# Three-halves-power spreading of an electron beam in a foil

## The quantity and the model

I want the width of an electron beam at the exit face of a foil of thickness $t$. The beam enters at $z=0$ along the $z$ axis. I write $x$ for one Cartesian coordinate across the beam, measured from that axis, and $\theta_x=p_x/p$ for the projected angle. Brackets denote an average over electrons and over arrangements of the atoms. The result to be derived for an initially narrow, parallel beam is

$$x_{\rm rms}\equiv\sqrt{\langle x^2\rangle_{z=t}}=\sqrt{\frac{Kt^3}{3}},\tag{1}$$

where $K$ is the constant rate per unit depth at which uncorrelated deflections increase $\langle\theta_x^2\rangle$. I derive it first by adding the deflections of rays and then by propagating the coherence of a wave. Each route finds $K$ for itself. Units are SI.

**The electron.** It has mass $m$, kinetic energy $E$, speed $v$ and momentum $p=\hbar k$. I hold $E$ fixed through the foil. From $p^2c^2=E(E+2mc^2)$ and $v=pc^2/(E+mc^2)$,

$$pv=\frac{E\,(E+2mc^2)}{E+mc^2},\tag{2}$$

which tends to $2E$ for $E\ll mc^2$.

**The foil.** It has mass density $\rho$ and consists of atoms of atomic number $Z$ and mass $M$, so the number density is $n=\rho/M$. I take the atoms to be at rest and placed independently of one another with uniform probability, which is a Poisson distribution.

**The atom.** I model it as a Gaussian positive charge of radius $b$ inside a Gaussian negative cloud of radius $a>b$, with charge density

$$\varrho(r)=\frac{Ze}{\pi^{3/2}}\left(\frac{\mathrm e^{-r^2/b^2}}{b^3}-\frac{\mathrm e^{-r^2/a^2}}{a^3}\right).\tag{3}$$

For $b\ll r\ll a$ its field is the Coulomb field of a charge $Ze$. The length $a$ sets the screening. The length $b$ is a cutoff that removes large deflections from the model, and I express it through a cutoff angle $\theta_c$ by the convention $b=2/(k\theta_c)$. Two abbreviations serve throughout:

$$C=\frac{Ze^2}{4\pi\varepsilon_0},\qquad \ell=\frac{2C}{pv}.$$

## Route A: adding the deflections of rays

### One atom

I let the electron pass an atom at impact parameter $s$ and compute the impulse along a straight line parallel to $z$. With $\mathcal E_\perp$ the component of the electric field perpendicular to that line, the transverse impulse has magnitude $(e/v)\int\mathcal E_\perp\,dz$.

Gauss's law supplies the integral. The flux through an infinite cylinder of radius $s$ centred on the atom is $2\pi s\int\mathcal E_\perp\,dz$, and it equals the enclosed charge divided by $\varepsilon_0$. A normalised Gaussian of radius $a$ has the fraction $1-\mathrm e^{-s^2/a^2}$ inside the cylinder. The enclosed charge is therefore $Ze\,w(s)$, with

$$w(s)=\mathrm e^{-s^2/a^2}-\mathrm e^{-s^2/b^2}.$$

Dividing the impulse by $p$ gives a deflection towards the atom of

$$\theta(s)=\frac{Ze^2\,w(s)}{2\pi\varepsilon_0\,pv\,s}=\frac{\ell\,w(s)}{s}.\tag{4}$$

For $b\ll s\ll a$ I have $w\to1$ and $\theta=\ell/s$. The cross-section of these passages is $d\sigma/d\Omega=(s/\theta)\,|ds/d\theta|=\ell^2/\theta^4$, which is Rutherford's law at small angles.

If the atom lies at azimuth $\chi$ as seen from the ray, the projected deflection is $\theta(s)\cos\chi$. Its average over $\chi$ is zero, and the average of its square is $\theta^2/2$.

### Many atoms

The ray starts with $x=0$ and $\theta_x=0$. I assign each deflection to the depth $z_j$ of the atom that causes it, and between deflections I use the small-angle relation $dx/dz=\theta_x$. A projected deflection $\delta_j$ changes the slope for the remaining distance $t-z_j$. At the exit face,

$$\theta_x=\sum_j\delta_j,\qquad x=\sum_j\delta_j\,(t-z_j).\tag{5}$$

The atoms ahead of the electron are independent of those behind it, and their density is the same at every transverse position. Wherever the electron has arrived, its next encounters thus have the same statistics.

To count the encounters I admit impact parameters up to a radius $s_0$, which I later send to infinity. Their number $N$ is then Poisson distributed with mean $\langle N\rangle=n\pi s_0^2t$. For given $N$ the terms $y_j=\delta_j(t-z_j)$ are independent, with $z_j$ uniform over the thickness and the atom uniform over the disc. Squaring the sum gives $N$ diagonal terms and $N(N-1)$ cross terms:

$$\langle x^2\rangle=\langle N\rangle\langle y^2\rangle+\langle N(N-1)\rangle\langle y\rangle^2 .$$

The azimuthal average makes $\langle y\rangle=0$, so the cross terms vanish. The mean square of one term is

$$\langle y^2\rangle=\frac{1}{\pi s_0^2}\int_{s<s_0}\theta^2\cos^2\!\chi\;d^2s\;\cdot\;\frac1t\int_0^t(t-z)^2\,dz .$$

The factor $\pi s_0^2t$ cancels against the one in $\langle N\rangle$. Letting $s_0\to\infty$, I obtain

$$\langle x^2\rangle=K\int_0^t(t-z)^2\,dz=\frac{Kt^3}{3},\qquad K=n\int\theta^2\cos^2\!\chi\;d^2s .\tag{6}$$

The same steps applied to the first sum in (5), which has no lever arm, give $\langle\theta_x^2\rangle=Kt$. The constant $K$ in (6) is therefore the growth rate of the projected angular variance, and (6) is the result (1).

Of the three powers of $t$, one counts the encounters and two come from the squared lever arm. Stopping the depth integral at $t/2$ shows that the entrance half of the foil supplies $7/8$ of the exit variance.

### The rate

Inserting (4) in (6) and integrating over $\chi$ gives

$$K=\pi n\ell^2\Lambda,\qquad \Lambda=\int_0^\infty w(s)^2\,\frac{ds}{s}.$$

I substitute $u=s^2$, so that $ds/s=du/2u$, and abbreviate $g=a^{-2}+b^{-2}$. The square splits into two differences:

$$w^2=\left(\mathrm e^{-2u/a^2}-\mathrm e^{-gu}\right)+\left(\mathrm e^{-2u/b^2}-\mathrm e^{-gu}\right).$$

Frullani's integral, $\int_0^\infty(\mathrm e^{-Au}-\mathrm e^{-Bu})\,du/u=\ln(B/A)$ for positive $A$ and $B$, applies to each. They contribute $\tfrac12\ln[(a^2+b^2)/2b^2]$ and $\tfrac12\ln[(a^2+b^2)/2a^2]$, and so

$$K=\frac{4\pi nC^2\Lambda}{(pv)^2},\qquad \Lambda=\ln\frac{a^2+b^2}{2ab}.\tag{7}$$

For $a\gg b$ the logarithm tends to $\ln(a/2b)$. It diverges if either $a\to\infty$ or $b\to0$, so a finite variance needs both the screening and the cutoff.

## Route B: propagating the coherence of a wave

### The wave equation

Here I start again from the charge density (3) and use no trajectories. I describe the electron by a scalar wave $\Psi$ of total energy $W=E+mc^2$ in the potential energy $U$ of the atoms. It obeys the stationary Klein–Gordon equation

$$\hbar^2c^2\nabla^2\Psi+\left[(W-U)^2-m^2c^4\right]\Psi=0 .$$

I keep the term linear in $U$ and use $W/c^2=p/v$, which gives $\nabla^2\Psi+(k^2-2kU/\hbar v)\Psi=0$. I then put $\Psi=\psi\,\mathrm e^{ikz}$ and make the paraxial approximation, dropping $\partial_z^2\psi$ beside $k\,\partial_z\psi$:

$$i\,\frac{\partial\psi}{\partial z}=-\frac{1}{2k}\nabla_\perp^2\psi+\frac{U}{\hbar v}\,\psi .\tag{8}$$

This equation conserves the integral of $|\psi|^2$ over the transverse plane, which I normalise to one.

I treat each atom as a thin screen at its own depth. By (8), crossing it multiplies $\psi$ by $\mathrm e^{i\varphi(\mathbf s)}$, where $\mathbf s$ is the transverse position relative to the atom and

$$\varphi(\mathbf s)=-\frac{1}{\hbar v}\int U_{\rm atom}\,dz .$$

My Fourier convention is $\tilde f(\mathbf q)=\int f\,\mathrm e^{-i\mathbf q\cdot\mathbf s}\,d^2s$, and likewise in three dimensions. A normalised Gaussian of radius $a$ transforms to $\mathrm e^{-q^2a^2/4}$, and Poisson's equation gives $\tilde U_{\rm atom}=-e\tilde\varrho/(\varepsilon_0q^2)$. Integrating along $z$ selects $q_z=0$, so

$$\tilde\varphi(q)=\frac{4\pi C}{\hbar v}\,\frac{\mathrm e^{-q^2b^2/4}-\mathrm e^{-q^2a^2/4}}{q^2}.\tag{9}$$

A transverse wave vector $q$ corresponds to an angle $\theta=q/k$. The first exponential in (9) is then $\mathrm e^{-\theta^2/\theta_c^2}$, which identifies $\theta_c$ as the cutoff angle. For $2/a\ll q\ll2/b$ the Born cross-section $(k/2\pi)^2|\tilde\varphi|^2$ reduces to Rutherford's $\ell^2/\theta^4$.

### The averaged equation

The quantity I follow is the mutual coherence of two points in a plane, with midpoint $\mathbf R$ and separation $\boldsymbol\xi$:

$$\Gamma(\mathbf R,\boldsymbol\xi,z)=\left\langle\psi(\mathbf R+\boldsymbol\xi/2,z)\,\psi^*(\mathbf R-\boldsymbol\xi/2,z)\right\rangle .$$

At $\boldsymbol\xi=0$ it is the mean intensity. The diffraction term of (8) changes it at the rate $(i/2k)(\nabla_1^2-\nabla_2^2)\Gamma$, where the indexes label the two points. In the new coordinates this is $(i/k)\nabla_{\mathbf R}\cdot\nabla_{\boldsymbol\xi}\Gamma$.

An atom at transverse position $\mathbf R-\mathbf s$ multiplies the product $\psi\psi^*$ by $\mathrm e^{i\Delta}$, with

$$\Delta=\varphi(\mathbf s+\boldsymbol\xi/2)-\varphi(\mathbf s-\boldsymbol\xi/2).$$

A cell $d^2s\,dz$ holds an atom with probability $n\,d^2s\,dz$. That event is independent of the arriving wave, which was shaped by atoms at smaller depths. The average therefore factorises, and to first order in $dz$ a slab multiplies $\Gamma$ by $1-H\,dz$, where

$$H(\boldsymbol\xi)=n\int\left(1-\mathrm e^{i\Delta}\right)d^2s=n\int(1-\cos\Delta)\,d^2s .\tag{10}$$

The sine drops out because $\varphi$ is even, which makes $\Delta$ odd in $\mathbf s$. The function $H$ is even in $\boldsymbol\xi$ and independent of $\mathbf R$.

I transform over the midpoint, $G(\boldsymbol\kappa,\boldsymbol\xi,z)=\int\Gamma\,\mathrm e^{-i\boldsymbol\kappa\cdot\mathbf R}\,d^2R$, and the two rates combine into a first-order equation:

$$\frac{\partial G}{\partial z}+\frac{\boldsymbol\kappa}{k}\cdot\nabla_{\boldsymbol\xi}G=-H(\boldsymbol\xi)\,G .$$

Its characteristics are straight lines along which $\boldsymbol\xi$ advances by $\boldsymbol\kappa/k$ per unit depth. Integrating back along one of them from the exit face gives

$$G(\boldsymbol\kappa,\boldsymbol\xi,t)=G\!\left(\boldsymbol\kappa,\boldsymbol\xi-\frac{\boldsymbol\kappa t}{k},0\right)\exp\left[-\int_0^tH\!\left(\boldsymbol\xi-\frac{\boldsymbol\kappa u}{k}\right)du\right].\tag{11}$$

### The two variances

I take $\boldsymbol\xi$ and $\boldsymbol\kappa$ along $x$ and need $H$ at small $\xi$. The gradient of $\varphi$ is bounded, because $\int q\,|\tilde\varphi|\,d^2q$ converges, so $\Delta$ is uniformly of order $\xi$. With $\Delta=\xi\,\partial_x\varphi+O(\xi^3)$, equation (10) becomes

$$H=\tfrac12k^2K\xi^2+O(\xi^4),\qquad K\equiv\frac{n}{k^2}\int(\partial_x\varphi)^2\,d^2s .\tag{12}$$

To find the meaning of this $K$, I set $\kappa=0$. Then $G(0,\xi,z)$ is the characteristic function of the transverse wave vector $k\theta_x$, and (11) says that the foil multiplies it by $\mathrm e^{-H(\xi)t}$. The variance of $k\theta_x$ rises by $H''(0)\,t=k^2Kt$. Thus $K$ is again the growth rate of the projected angular variance.

For the position I set $\xi=0$ instead. Then $G(\kappa,0,t)$ is the characteristic function of $x$ at the exit face. The first factor in (11) is what this function would be without the foil. The second factor has the logarithm

$$-\int_0^tH\!\left(\frac{\kappa u}{k}\right)du=-\frac{K\kappa^2}{2}\int_0^tu^2\,du+O(\kappa^4)=-\frac{\kappa^2}{2}\,\frac{Kt^3}{3}+O(\kappa^4).$$

The variance is minus the second derivative of the logarithm of a characteristic function at the origin. For a beam centred on the axis the two factors therefore add their variances:

$$\langle x^2\rangle=\langle x^2\rangle_{\rm free}+\frac{Kt^3}{3}.\tag{13}$$

The foil's contribution is the result (1), for any entrance wave with finite variances of position and angle.

For a Gaussian waist at the entrance face, with rms intensity width $\sigma_0$ along each axis, $G(\kappa,\xi,0)=\exp(-\kappa^2\sigma_0^2/2-\xi^2/8\sigma_0^2)$. Putting $\xi=-\kappa t/k$ gives

$$\langle x^2\rangle_{\rm free}=\sigma_0^2+\frac{t^2}{4k^2\sigma_0^2}.\tag{14}$$

### The rate

I evaluate (12) by Parseval's theorem. The azimuthal integral of $q_x^2$ is $\pi q^2$, so with (9)

$$K=\frac{n}{4\pi k^2}\int_0^\infty q^3|\tilde\varphi|^2\,dq=\frac{4\pi nC^2}{(\hbar kv)^2}\int_0^\infty\left(\mathrm e^{-q^2b^2/4}-\mathrm e^{-q^2a^2/4}\right)^2\frac{dq}{q}.$$

With $u=q^2/4$ the last integral is

$$\frac12\int_0^\infty\left(\mathrm e^{-2b^2u}-2\,\mathrm e^{-(a^2+b^2)u}+\mathrm e^{-2a^2u}\right)\frac{du}{u}=\frac12\ln\frac{(a^2+b^2)^2}{4a^2b^2}=\Lambda .$$

Since $\hbar k=p$, the wave calculation reproduces (7), including the argument of the logarithm.

## The scaling law and a copper section

Inserting (7) and $n=\rho/M$ in (1) gives

$$x_{\rm rms}=\frac{Ze^2}{4\pi\varepsilon_0\,pv}\sqrt{\frac{4\pi\Lambda\rho}{3M}}\;t^{3/2}.\tag{15}$$

At nonrelativistic energy $pv=2E$, and this becomes

$$x_{\rm rms}=\frac{e^2}{4\pi\varepsilon_0}\sqrt{\frac{\pi\Lambda}{3}}\;\frac{Z}{E}\left(\frac{\rho}{M}\right)^{1/2}t^{3/2}.\tag{16}$$

At fixed $\Lambda$ the width is proportional to $(Z/E)(\rho/M)^{1/2}t^{3/2}$. The two transverse directions are equivalent, so the rms radial displacement is $\sqrt2\,x_{\rm rms}$.

With $a$ and $\theta_c$ fixed, $\Lambda$ contains no $t$, but it depends on energy through $a/b=ka\theta_c/2\propto E^{1/2}$. Differentiating (16) gives

$$\frac{d\ln x_{\rm rms}}{d\ln E}=-1+\frac{1}{4\Lambda}\,\frac{a^2-b^2}{a^2+b^2}.\tag{17}$$

By a slowly varying logarithm I mean that the second term is small compared with one.

I now take an interconnect section 80 nm thick at 80 kV. I model it as a foil of randomly placed atoms with the atomic number and mass of copper, $Z$ = 29 and $M$ = 63.546 amu. The assumed parameters are a density of 9 g/cm³, a screening radius $a$ of 30 pm and a cutoff angle $\theta_c$ of 0.5 rad. The numbers below belong to this model, and they use the relativistic $pv$ of (2).

| Quantity | Value |
|---|---|
| $pv$ | 149 keV |
| $k$ | 1500 nm⁻¹ |
| $n$ | 85.3 nm⁻³ |
| $\ell$ | 0.560 pm |
| $b$ | 2.66 pm |
| $\Lambda$ | 1.74 |
| $K$ | 1.46 × 10⁻⁴ rad²/nm |
| rms projected exit angle, $\sqrt{Kt}$ | 0.108 rad |
| $x_{\rm rms}$ | 4.99 nm |
| rms radial displacement | 7.06 nm |

With the same $\Lambda$, the nonrelativistic form (16) gives 4.65 nm. The value in the table is larger by the factor $2E/pv$ = 1.073. At this ratio $a/b$ the second term of (17) is 0.14.

Halving the thickness divides the width by $2\sqrt2$, to 1.76 nm. Halving the cutoff angle at the full thickness lowers $\Lambda$ to 1.07 and the width to 3.91 nm.

## What each route assumes

### Premises they share

Both routes take a constant energy, small angles, and fixed, independently placed atoms with the charge density (3). Uniform density and constant energy make $K$ independent of depth. The form of the atom fixes the value of $K$, while the factor $1/3$ and the power of $t$ come from the depth integral.

Independence is a premise beyond the linear growth of the angular variance. As a counterexample I take $\theta_x(z)=\eta\sqrt{Kz}$, with a single random number $\eta$ of zero mean and unit variance for each ray. This also has $\langle\theta_x^2\rangle=Kz$, but integrating the slope gives $\langle x^2\rangle=4Kt^3/9$. Uncorrelated increments give instead $\langle\theta_x(z)\theta_x(z')\rangle=K\min(z,z')$, whose double integral over the thickness is $Kt^3/3$.

### Route A

This route assumes that the electron has a definite position and direction at each depth, and that both can be zero at the entrance. It computes each impulse on a straight path and places it at a single depth. It uses the independence of the atoms and the azimuthal symmetry of (4) to remove the cross terms.

I placed no condition on the number of encounters and assumed no Gaussian profile. Equation (6) holds for any law of independent deflections with zero mean and a finite $K$.

### Route B

This route assumes a scalar wave, an equation linear in $U$, paraxial propagation and thin atomic screens. It uses independence to factorise the average over each slab. It needs no weak phase, because (10) keeps the full exponential and the expansion (12) is in the separation $\xi$.

Here a narrow, parallel beam means that the free term in (13) is small compared with the foil term. Expression (14) has its minimum $t/k$ at $\sigma_0^2=t/2k$. The condition can thus be met by a Gaussian waist when $t\gg\sqrt{3/(kK)}$, a length of 3.70 nm in my model. For an assumed waist $\sigma_0$ of 0.1 nm, the free width at the exit is 0.284 nm, and adding it in quadrature raises $x_{\rm rms}$ by 0.16 percent.

The full width stays near $\sigma_0$ in the thinnest foils and joins the straight $t^{3/2}$ line of (1) as the foil term overtakes the free width. I plot these widths against thickness on logarithmic axes for the copper model at 80 kV, holding $K$ and the waist $\sigma_0$ = 0.1 nm fixed. The least free width that any Gaussian waist can give, $\sqrt{t/k}$, crosses the foil term at 3.70 nm, so in a thinner foil the free term is the larger one whatever the waist.

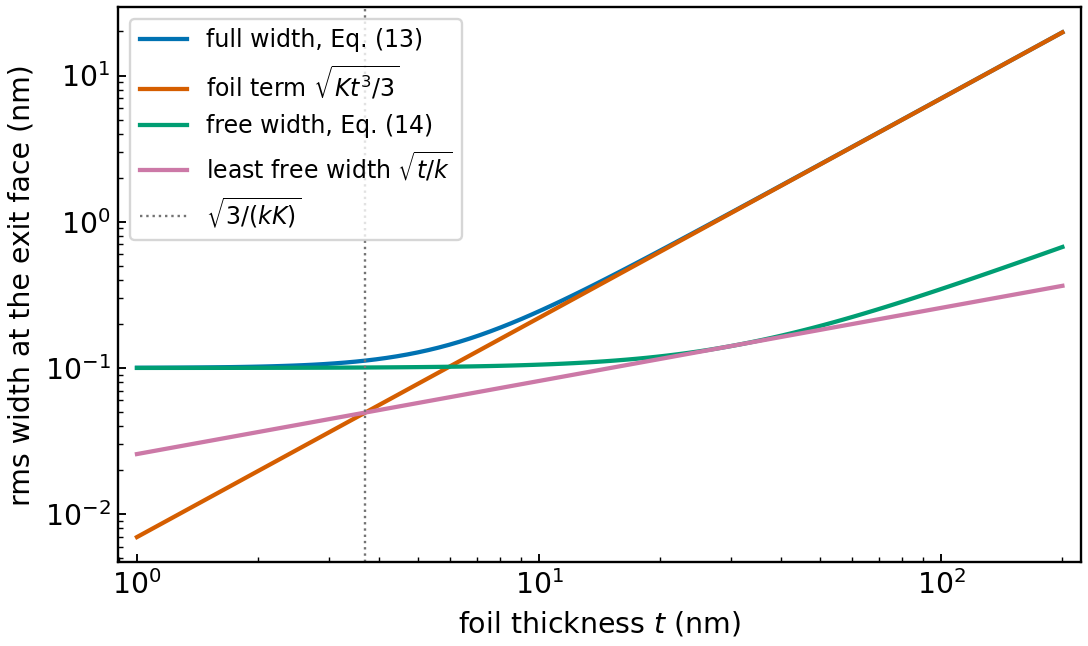

### Where the different premises show

The two routes give the same variance but different fourth cumulants $c_4$ of the displacement. For the Poisson sum (5), Campbell's theorem gives $c_4=\langle N\rangle\langle y^4\rangle$. The lever arm contributes $t^5/5$ and the azimuthal integral of $\cos^4\chi$ is $3\pi/4$, so

$$c_4^{A}=\frac{3\pi}{20}\,n\ell^4t^5\int_0^\infty\frac{w^4}{s^3}\,ds .$$

For the wave I carry (10) one order further, using $1-\cos\Delta=\Delta^2/2-\Delta^4/24+\dots$ In Parseval's theorem, $\int\Delta^2\,d^2s$ weights $|\tilde\varphi|^2$ with $4\sin^2(q_x\xi/2)=q_x^2\xi^2-q_x^4\xi^4/12+\dots$ The fourth-order term of $H$ is therefore

$$-\frac{n\xi^4}{24}\int\left[(\partial_x\varphi)^4+(\partial_x^2\varphi)^2\right]d^2s .$$

I insert this in (11) and read off $c_4$ as the coefficient of $\kappa^4/24$ in the logarithm of the foil's factor. By the definition of $\varphi$, the quantity $\hbar\,\partial_x\varphi$ is the straight-path impulse along $x$, so the first term reproduces $c_4^A$. The second is a Gaussian integral over (9), and the sum is

$$c_4^{B}=c_4^{A}+\frac{3\pi}{20}\,\frac{n\ell^2t^5}{k^2}\,\frac{(a^2-b^2)^2}{a^2b^2\,(a^2+b^2)} .$$

In both routes the excess kurtosis $c_4/(Kt^3/3)^2$ falls as $1/t$. For the model section it is 0.84 with rays and 4.9 with waves, whereas a Gaussian has zero. The two routes thus give differently shaped, non-Gaussian distributions of the displacement, with the same rms value $\sqrt{Kt^3/3}$ = 4.99 nm.